Appendix A. Two derivations of the Sharp–Rosenstock relations for harmonic Franck–Condon overlaps

A.1 Conventions and statement

Within the Born–Oppenheimer separation, let an initial electronic state g and a final state e each carry N harmonic vibrations with positive angular frequencies ωᵢ. Their mass-weighted normal coordinates, the real column vectors Q for g and Q′ for e, range over the whole N-dimensional space and are related by the Duschinsky transformation

Q′ = JQ + K,   (1)

with J constant, real and invertible. The constant vector K is thus the position of the minimum of g in the coordinates of e. For each state define Γ = diag(ωᵢ/ħ), written Γg or Γe, and introduce the dimensionless coordinates x = Γg^(1/2)Q and y = Γe^(1/2)Q′. A superscript T denotes the transpose, and 1 in a matrix expression is the unit matrix.

A level of e is labelled by the list v of its quantum numbers vᵢ, and v ± 1ᵢ has one quantum more or fewer in mode i. For a real vector t, write tᵛ = Πᵢ tᵢ^vᵢ and v! = Πᵢ vᵢ!. The vibrational ground level |0g⟩ of g and the levels |v⟩ of e have the wavefunctions

ψg = π^(−N/4) (det Γg)^(1/4) exp(−xᵀx/2),   (2a)

ψᵥ = |det J|^(1/2) π^(−N/4) (det Γe)^(1/4) exp(−yᵀy/2) Πᵢ H(vᵢ, yᵢ)/√(2^vᵢ vᵢ!),   (2b)

where H(n, y) is the Hermite polynomial of degree n with leading coefficient 2ⁿ. Both are normalised with respect to dᴺQ. The factor |det J|^(1/2) compensates the Jacobian of (1) and equals 1 for orthogonal J.

The quantities sought are the overlaps I(v) = ⟨v|0g⟩, including the origin overlap I₀ = ⟨0e|0g⟩. Define

X = (JᵀΓeJ + Γg)⁻¹,   P = JXJᵀ,   (3)

C = 2Γe^(1/2) P Γe^(1/2) − 1,   d = √2 Γe^(1/2)(1 − PΓe)K.   (4)

The matrices X, P and C are symmetric. The result to be proved consists of the generating function

F(t) ≡ Σᵥ I(v) tᵛ/√(v!) = I₀ exp(dᵀt + tᵀCt/2),   (5)

the origin overlap

I₀ = 2^(N/2) (det Γg det Γe)^(1/4) √(|det J| det X) exp[−Kᵀ(Γe − ΓePΓe)K/2],   (6)

and the recursion

√(vᵢ + 1) I(v + 1ᵢ) = dᵢ I(v) + Σⱼ Cᵢⱼ √vⱼ I(v − 1ⱼ),   (7)

in which terms with a negative quantum number are zero.

A.2 First derivation: Gaussian integration in coordinate space

The Hermite polynomials obey, for scalar t and y,

exp(√2 ty − t²/2) = Σₙ [H(n, y)/√(2ⁿ n!)] tⁿ/√(n!).   (8)

Multiplying together one such series for each mode gives

Σᵥ ψᵥ tᵛ/√(v!) = ψ₀ exp(√2 tᵀy − tᵀt/2),   (9)

where ψ₀ is (2b) at v = 0. The ψᵥ are orthonormal and the squares of their coefficients sum to the finite value exp(tᵀt). The series therefore converges in norm, and its scalar product with ψg may be taken term by term. That scalar product is F(t).

Insert y = Γe^(1/2)(JQ + K) and sort the exponent by powers of Q. The quadratic part is −Qᵀ(JᵀΓeJ + Γg)Q/2, so that

F(t) = |det J|^(1/2) π^(−N/2) (det Γg det Γe)^(1/4) exp(s) ∫ exp(−QᵀX⁻¹Q/2 + rᵀQ) dᴺQ,   (10)

with

r = Jᵀ(√2 Γe^(1/2)t − ΓeK),

s = −tᵀt/2 + √2 tᵀΓe^(1/2)K − KᵀΓeK/2.

The matrix X⁻¹ is positive definite, because QᵀX⁻¹Q = (JQ)ᵀΓe(JQ) + QᵀΓgQ is positive for nonzero Q. The shift Q = Xr + Y turns the exponent of the integrand into −YᵀX⁻¹Y/2 + rᵀXr/2. A rotation to the principal axes of X then leaves N one-dimensional Gaussian integrals, each equal to √(2πξ), where ξ is the corresponding eigenvalue of X. Hence

∫ exp(−QᵀX⁻¹Q/2 + rᵀQ) dᴺQ = (2π)^(N/2) √(det X) exp(rᵀXr/2).   (11)

With P = JXJᵀ, the new exponent expands to

rᵀXr/2 = tᵀΓe^(1/2)PΓe^(1/2)t − √2 tᵀΓe^(1/2)PΓeK + KᵀΓePΓeK/2.

Adding s and collecting the terms of second, first and zeroth order in t gives

s + rᵀXr/2 = tᵀCt/2 + dᵀt − Kᵀ(Γe − ΓePΓe)K/2,   (12)

with C and d as in (4). At t = 0, where F equals I₀, equations (10) to (12) yield (6), since π^(−N/2)(2π)^(N/2) = 2^(N/2). The factor that depends on t then yields (5).

Because C is symmetric, differentiation of (5) gives

∂F/∂tᵢ = (dᵢ + Σⱼ Cᵢⱼtⱼ) F.   (13)

In the series that defines F, the coefficient of tᵛ/√(v!) is √(vᵢ + 1) I(v + 1ᵢ) for ∂F/∂tᵢ and √vⱼ I(v − 1ⱼ) for tⱼF. Equating these coefficients on the two sides of (13) proves (7).

A.3 Second derivation: ladder operators and completeness

This route obtains the recursion first, from the operator condition that defines |0g⟩, and fixes I₀ by normalisation. In dimensionless coordinates, (1) reads

y = Sx + Δ,   S = Γe^(1/2) J Γg^(−1/2),   Δ = Γe^(1/2)K.   (14)

Since S is invertible, the symmetric matrix M = SSᵀ is positive definite. Introduce the columns of operators

a = (x + ∂/∂x)/√2,   b = (y + ∂/∂y)/√2,   b† = (y − ∂/∂y)/√2.   (15)

The operators of e satisfy [bᵢ, bⱼ†] = δᵢⱼ and [bᵢ, bⱼ] = 0. The ground levels are defined by a|0g⟩ = 0 and b|0e⟩ = 0. The states |v⟩ = Πᵢ (bᵢ†)^vᵢ |0e⟩/√(v!) form a complete orthonormal set with the phases of (2b).

The recursion. The chain rule gives ∂/∂x = Sᵀ ∂/∂y, so that √2 Sa = y − Δ + M ∂/∂y. Substituting y = (b + b†)/√2 and ∂/∂y = (b − b†)/√2 gives

2Sa = (1 + M)b + (1 − M)b† − √2 Δ.   (16)

The left side annihilates |0g⟩, and 1 + M is invertible. Therefore

b|0g⟩ = [√2 (1 + M)⁻¹Δ + (1 + M)⁻¹(M − 1)b†] |0g⟩.   (17)

To identify the coefficients, write definition (3) as X⁻¹ = Γg^(1/2)(1 + SᵀS)Γg^(1/2). Together with the identity S(1 + SᵀS) = (1 + M)S, this gives

Γe^(1/2)PΓe^(1/2) = S(1 + SᵀS)⁻¹Sᵀ = (1 + M)⁻¹M = 1 − (1 + M)⁻¹.   (18)

The definitions (4) thus take the form

C = (1 + M)⁻¹(M − 1),   d = √2 (1 + M)⁻¹Δ,   (19)

and (17) becomes b|0g⟩ = (d + Cb†)|0g⟩. Project component i of this equation on ⟨v|, using ⟨v|bᵢ = √(vᵢ + 1)⟨v + 1ᵢ| and ⟨v|bⱼ† = √vⱼ⟨v − 1ⱼ|. The outcome is (7).

The generating function. Since |I(v)| ≤ 1, the series F(t) converges for every t. Multiplying (7) by tᵛ/√(v!) and summing over v shows that ∂F/∂tᵢ = (d + Ct)ᵢF. The gradient of F exp(−dᵀt − tᵀCt/2) therefore vanishes, and this product keeps its value I₀ at t = 0. This proves (5), with I₀ still to be found.

The origin overlap. Choose a real orthogonal matrix U such that UᵀCU = diag(λₖ), and set η = Uᵀd. By (19), each λₖ equals (μₖ − 1)/(μₖ + 1), where μₖ > 0 is an eigenvalue of M, so |λₖ| < 1. The operators Uᵀb have the same commutators and the same vacuum as b, and their number states form another complete orthonormal set. In that basis (17) separates into N single-mode equations. Each component of |0g⟩ is then I₀ times a product of N real numbers uₙ, one for each mode, which obey

√(n + 1) uₙ₊₁ = ηuₙ + λ√n uₙ₋₁,   u₀ = 1,   (20)

where the mode index k is suppressed.

The norm of |0g⟩ requires the sum of uₙ². Define the formal power series

W(z) = Σₙ uₙ² zⁿ,   V(z) = Σₙ √(n + 1) uₙ₊₁uₙ zⁿ.

Multiplying (20) by uₙzⁿ and summing gives V = ηW + λzV, or V = ηW/(1 − λz). Squaring (20), multiplying by zⁿ and summing gives

dW/dz = η²W + 2ληzV + λ²z(W + z dW/dz).

Elimination of V leaves

(1/W) dW/dz = λ²z/(1 − λ²z²) + η²/(1 − λz)²,

whose solution with W(0) = 1 is

W(z) = (1 − λ²z²)^(−1/2) exp[η²z/(1 − λz)].   (21)

This function is analytic for |λz| < 1, so its series converges at z = 1. Parseval's relation for the normalised state |0g⟩ now reads 1 = |I₀|² Πₖ Wₖ(1). Choosing the phase of |0g⟩ to make I₀ positive, and undoing the rotation U, we obtain

I₀ = [det(1 − C²)]^(1/4) exp[−dᵀ(1 − C)⁻¹d/2].   (22)

From (19), 1 − C = 2(1 + M)⁻¹ and 1 − C² = 4M(1 + M)⁻², so that

I₀ = 2^(N/2) (det M)^(1/4) [det(1 + M)]^(−1/2) exp[−Δᵀ(1 + M)⁻¹Δ/2].   (23)

The three ingredients follow from (14), from the expression for X⁻¹ and from (18):

det M = (det J)² det Γe/det Γg,

det(1 + M) = det(1 + SᵀS) = 1/(det X det Γg),

Δᵀ(1 + M)⁻¹Δ = Kᵀ(Γe − ΓePΓe)K.

Inserting them in (23) gives (6) and completes the second derivation.

A.4 A two-mode model

Consider the photodetachment of a model bent AB₂ anion (g) in an etching plasma to its neutral radical (e), with a symmetric stretch (mode 1) and a bend (mode 2) retained. All parameters are assumed, and the results belong to the model. The wavenumbers ω/(2πc), with c the speed of light, are 700 and 300 cm⁻¹ for g and 850 and 350 cm⁻¹ for e. The matrix J is a rotation, with J₁₁ = J₂₂ = cos θ, J₂₁ = −J₁₂ = sin θ and θ = 0.35 rad. The displacement is K = (0.3, −0.4) amu^(1/2) Å.

Equations (4) and (19) both give

C₁₁ = 0.149,   C₁₂ = −0.136,   C₂₂ = 0.0204,   d₁ = 0.782,   d₂ = −0.747.

The origin overlap is 0.46192 from (6) and 0.46192 from (22). The table compares (6) and (7) with numerical integration of the product of (2a) and (2b).

(v₁, v₂)   Shift from origin (cm⁻¹)   I(v), recursion   I(v), integration   I(v)²
(0, 0)   0   0.4619   0.4619   0.2134
(0, 1)   350   -0.3453   -0.3453   0.1192
(0, 2)   700   0.1892   0.1892   0.0358
(1, 0)   850   0.3612   0.3612   0.1304
(1, 1)   1200   -0.3329   -0.3329   0.1108
(2, 0)   1700   0.2484   0.2484   0.0617

For the combination level, two steps of (7) give

I(1, 1) I₀/[I(1, 0) I(0, 1)] = 1 + C₁₂/(d₁d₂).   (24)

A diagonal J makes C diagonal and this ratio equal to 1. With the mode mixing of the model, the ratio is 1.23.

The plot below shows I(v)² from (6) and (7) for four levels as θ is varied with the wavenumbers and K held fixed, together with the factorised estimate [I(1, 0) I(0, 1)/I₀]² for the combination level. The estimate is exact at θ = 0 and at θ = ±π/2, where J merely exchanges the modes and C is again diagonal. Between these angles it is too small for positive θ, as at the model value of 0.35 rad, and too large for negative θ.

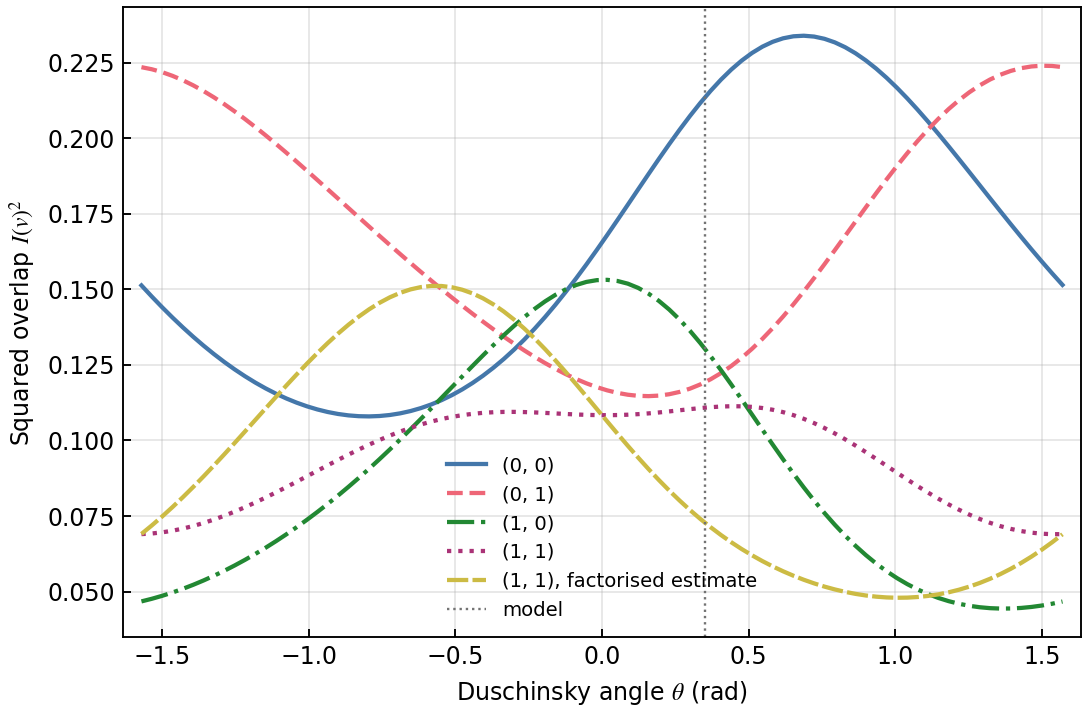

A.5 What each route assumes

Both routes assume harmonic surfaces with the same number of modes and positive frequencies, the linear relation (1) over unbounded coordinates, and an initial state in its vibrational ground level. Neither requires J to be orthogonal, the frequencies of the two states to be equal, or K to be small. Reading I(v)² as a relative line strength takes the further premise that the electronic transition factor is independent of the nuclear coordinates (the Condon approximation) and the same for every line.

The first route assumes the explicit wavefunctions (2a) and (2b), their orthonormality within state e, and the Hermite series (8). Its integral converges because X⁻¹ is positive definite. The invertibility of J enters through the normalisation of (2b). Completeness of the levels of e is not used, and the sign of I₀ follows from the positivity of the two ground-level Gaussians.

The second route assumes the commutation relations, a unique normalised vacuum for each state, and completeness of the number states of e. It uses no Hermite polynomial and evaluates no coordinate integral. The invertibility of J allows ∂/∂y to be defined and makes M positive definite, which gives |λₖ| < 1 and a finite norm. The operator condition (17) fixes the ratios I(v)/I₀, completeness fixes |I₀|, and the sign of I₀ is a phase convention chosen to match (2a) and (2b).

The second route imposes the sum rule Σᵥ I(v)² = 1, whereas the first does not use it. Their agreement therefore proves that the overlaps obtained by Gaussian integration satisfy this sum rule for every J, K and set of frequencies admitted in A.1.